## The Smoluchowski temperature jump at a wall

A gas at rest conducts heat to a plane wall in steady state. The unit normal $\mathbf n$ points from the wall into the gas, and $G=dT/dn$ is the temperature gradient of the continuum solution at the wall. With thermal conductivity $\kappa$, the heat flux along $\mathbf n$ is $-\kappa G$, so the net heat flux into the wall is $+\kappa G$. The wall temperature is $T_w$. The gas temperature $T_g$ is the continuum profile extrapolated to the wall.

The molecules have mass $m$, number density $N$ and pressure $p=Nk_BT_g$. Each has a mean internal energy $\zeta k_BT/2$ with constant $\zeta$. The heat-capacity ratio is $\gamma$.

### Problem 1: Energy carried by arriving molecules

The gas next to the wall has the Maxwell distribution $f_0$ at $T_g$, with internal energy independent of velocity. Find the number flux $J$ onto the wall and the mean energy per arriving molecule, expressed through $\gamma$.

**Solution.** Arriving molecules have normal velocity $c_n<0$. With $u=|c_n|$,

$$J=N\sqrt{\frac{m}{2\pi k_BT_g}}\int_0^\infty u\,e^{-mu^2/2k_BT_g}\,du=N\sqrt{\frac{k_BT_g}{2\pi m}}=\frac{p}{\sqrt{2\pi mk_BT_g}} .$$

Faster molecules arrive more often, so the normal kinetic energy is averaged with the extra weight $u$:

$$\frac{\int_0^\infty \tfrac12mu^2\,u\,e^{-mu^2/2k_BT_g}du}{\int_0^\infty u\,e^{-mu^2/2k_BT_g}du}=k_BT_g .$$

The two tangential directions contribute $k_BT_g/2$ each, and the internal energy contributes $\zeta k_BT_g/2$. The mean energy per arriving molecule is therefore $\beta k_BT_g$ with $\beta=2+\zeta/2$.

The heat capacities per molecule are $c_v=(3+\zeta)k_B/2$ and $c_p=c_v+k_B$. Hence $\gamma=(5+\zeta)/(3+\zeta)$, which gives $3+\zeta=2/(\gamma-1)$ and

$$\beta=\frac{4+\zeta}{2}=\frac{\gamma+1}{2(\gamma-1)} .$$

### Problem 2: The share of conduction carried by arriving molecules

Conduction changes the distribution to $f_0(1+\Phi)$, where $\Phi$ is odd in $c_n$ at fixed tangential velocity and internal state. Maxwell's premise is that arriving molecules keep this distribution right up to the wall. Find the arriving number flux and energy flux.

**Solution.** The density and temperature are unchanged by $\Phi$, because their correction integrals have integrands odd in $c_n$.

The correction to the number flux has the integrand $c_nf_0\Phi$, which is even in $c_n$. Its integral over all velocities vanishes because the gas is at rest. Its integral over $c_n<0$ is half of that, hence also zero, and the arriving number flux remains $J$.

Let $E$ be the energy of a molecule. The integrand $c_nEf_0\Phi$ is also even in $c_n$, and its integral over all velocities is the heat flux $-\kappa G$. The arriving half contributes $-\kappa G/2$ along $\mathbf n$, which is $+\kappa G/2$ toward the wall. The arriving energy flux is

$$E_i=\beta Jk_BT_g+\tfrac12\kappa G .$$

An explicit case is a gas of structureless atoms with $\Phi=-B\,w_n(w^2-\tfrac52)$, where $\mathbf w=\mathbf c/\sqrt{2k_BT_g/m}$ and $B$ is a constant. In units of $BNk_BT_g\sqrt{2k_BT_g/m}$, the contribution of $\Phi$ to the energy flux along $\mathbf n$ is $-5/4$ in total and $-5/8$ from arriving atoms.

### Problem 3: Energy balance at the wall

The wall neither absorbs nor releases molecules on balance. Let $E_r$ be the energy flux that leaves it, and let $E_w$ be the flux that would leave if the same number of molecules departed with a Maxwell distribution at $T_w$. The energy accommodation coefficient $a$, with $0<a\le1$, is defined by

$$E_i-E_r=a\,(E_i-E_w)$$

for translational and internal energy together. Find $T_g-T_w$.

**Solution.** The departing number flux is $J$, so Problem 1 gives $E_w=\beta Jk_BT_w$. Energy conservation sets the net flux into the wall to $E_i-E_r=\kappa G$. With $E_i$ from Problem 2,

$$\kappa G=a\left[\beta Jk_B(T_g-T_w)+\tfrac12\kappa G\right].$$

Collecting the terms in $\kappa G$ gives

$$T_g-T_w=\frac{2-a}{2a}\,\frac{\kappa G}{\beta Jk_B} .$$

Inserting $\beta$ and $J$ gives

$$T_g-T_w=\frac{2-a}{a}\,\frac{\gamma-1}{\gamma+1}\,\frac{\kappa\sqrt{2\pi mk_BT_g}}{p\,k_B}\,G .$$

### Problem 4: The jump in terms of the mean free path

Let $\mu$ be the viscosity. Define the mean free path and the Prandtl number by

$$\lambda=\frac{\mu}{p}\sqrt{\frac{\pi k_BT_g}{2m}},\qquad \mathrm{Pr}=\frac{\mu}{\kappa}\,\frac{\gamma}{\gamma-1}\,\frac{k_B}{m},$$

where the last two factors of $\mathrm{Pr}$ form the heat capacity per unit mass at constant pressure. Rewrite the jump with these quantities.

**Solution.** The Prandtl number gives

$$\kappa=\frac{\gamma}{\gamma-1}\,\frac{k_B\mu}{m\,\mathrm{Pr}} .$$

Substitution cancels the factor $\gamma-1$:

$$T_g-T_w=\frac{2-a}{a}\,\frac{\gamma}{\gamma+1}\,\frac{1}{\mathrm{Pr}}\,\frac{\mu}{p}\sqrt{\frac{2\pi k_BT_g}{m}}\;G .$$

The product of $\mu/p$ and the square root equals $2\lambda$. This yields the Smoluchowski condition

$$\boxed{T_g-T_w=\frac{2-a}{a}\,\frac{2\gamma}{\gamma+1}\,\frac{\lambda}{\mathrm{Pr}}\,\frac{dT}{dn}}$$

The coefficient of $dT/dn$ is a length, the jump length $\ell$. It is positive, so the gas at the wall is warmer than the wall when the temperature rises into the gas. The numerical factor belongs to the stated definition of $\lambda$.

### Problem 5: Helium behind a wafer

Helium process gas at 2 kPa fills a gap of width $L=$ 100 µm between a wafer at $T_h=$ 320 K and a chuck at $T_c=$ 300 K. The atomic mass is 4.0026 amu. The model treats the atoms as structureless, so $\zeta=0$ and $\gamma=5/3$. Its assumed parameters are a viscosity of 2 × 10⁻⁵ Pa s, a Prandtl number of 0.67, and accommodation coefficients of 0.5 at the wafer and 0.8 at the chuck.

Evaluate $\lambda$, $\kappa$ and the jump lengths at the mean of the two wall temperatures and hold them constant. Take Fourier's law across the whole gap, with the jump condition at each wall. Find the heat flux and the temperature jumps.

**Solution.** Let $y$ run from the chuck at $y=0$ to the wafer at $y=L$. Steady conduction with constant $\kappa$ gives a linear profile with slope $G_y=dT/dy$. The normal into the gas is $+y$ at the chuck and $-y$ at the wafer, so

$$T(0)-T_c=\ell_cG_y,\qquad T(L)-T_h=-\ell_hG_y .$$

Since $T(L)-T(0)=LG_y$, the total difference is $T_h-T_c=(L+\ell_c+\ell_h)G_y$. The heat flux from wafer to chuck is

$$q=\kappa G_y=\frac{\kappa\,(T_h-T_c)}{L+\ell_c+\ell_h} .$$

Each wall thus acts as an added gas layer whose thickness is its jump length. At the mean temperature of 310 K the model gives:

| Quantity | Value |
|---|---|
| Mean free path $\lambda$ | 10.1 µm |
| Conductivity $\kappa$ | 0.155 W/(m K) |
| Jump length at chuck $\ell_c$ | 28.1 µm |
| Jump length at wafer $\ell_h$ | 56.3 µm |
| Temperature jump at chuck | 3.05 K |
| Temperature drop across the gas | 10.8 K |
| Temperature jump at wafer | 6.10 K |
| Heat flux $q$ | 16.8 kW/m² |

The wafer has the smaller accommodation coefficient and therefore the larger jump. Without jumps the flux would be $\kappa(T_h-T_c)/L=$ 31.0 kW/m². The jumps reduce it to 54.2 percent of that value.

### Problem 6: Pressure dependence of the flux

Keep the premises of Problem 5, and let $\mu$ and $\mathrm{Pr}$ be independent of pressure. At what pressure $p_*$ do the jumps halve the flux relative to conduction without jumps?

**Solution.** At fixed temperature $\kappa$ is then independent of pressure, while $\lambda$, $\ell_c$ and $\ell_h$ vary as $1/p$. The product $p(\ell_c+\ell_h)$ is constant, and the flux ratio is

$$\frac{q}{\kappa(T_h-T_c)/L}=\frac{1}{1+p_*/p},\qquad p_*=\frac{p\,(\ell_c+\ell_h)}{L} .$$

The ratio is one half at $p=p_*$. For the model gap, $p_*=$ 1.69 kPa.

The plot below shows the heat flux $q$ against pressure for the helium gap of Problem 5, with the width fixed at 100 µm, the walls at 320 K and 300 K, and the accommodation coefficients at 0.5 for the wafer and 0.8 for the chuck. The flux rises with pressure, passes half the jump-free value at $p_*$, and approaches the full jump-free value at high pressure.

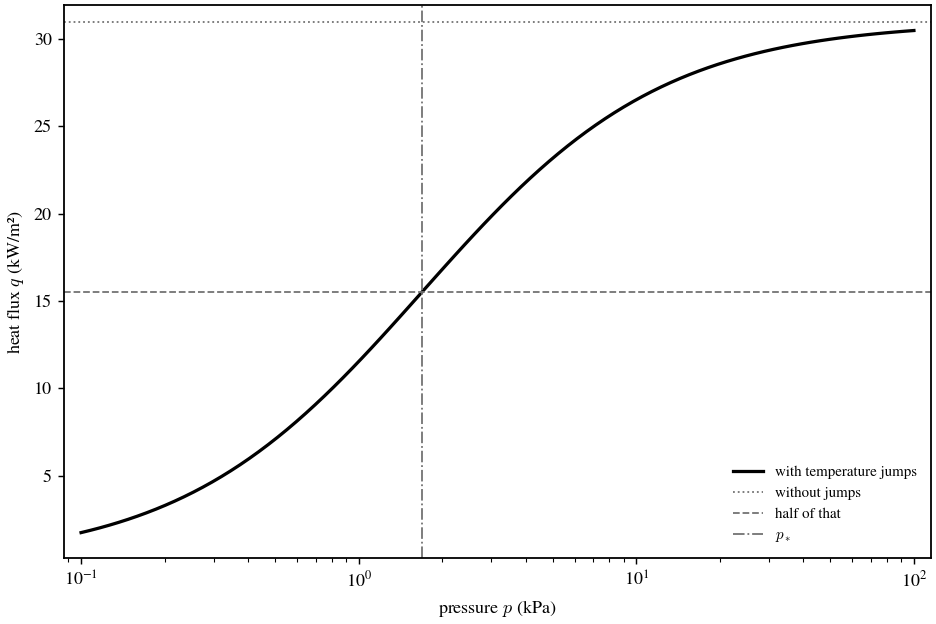

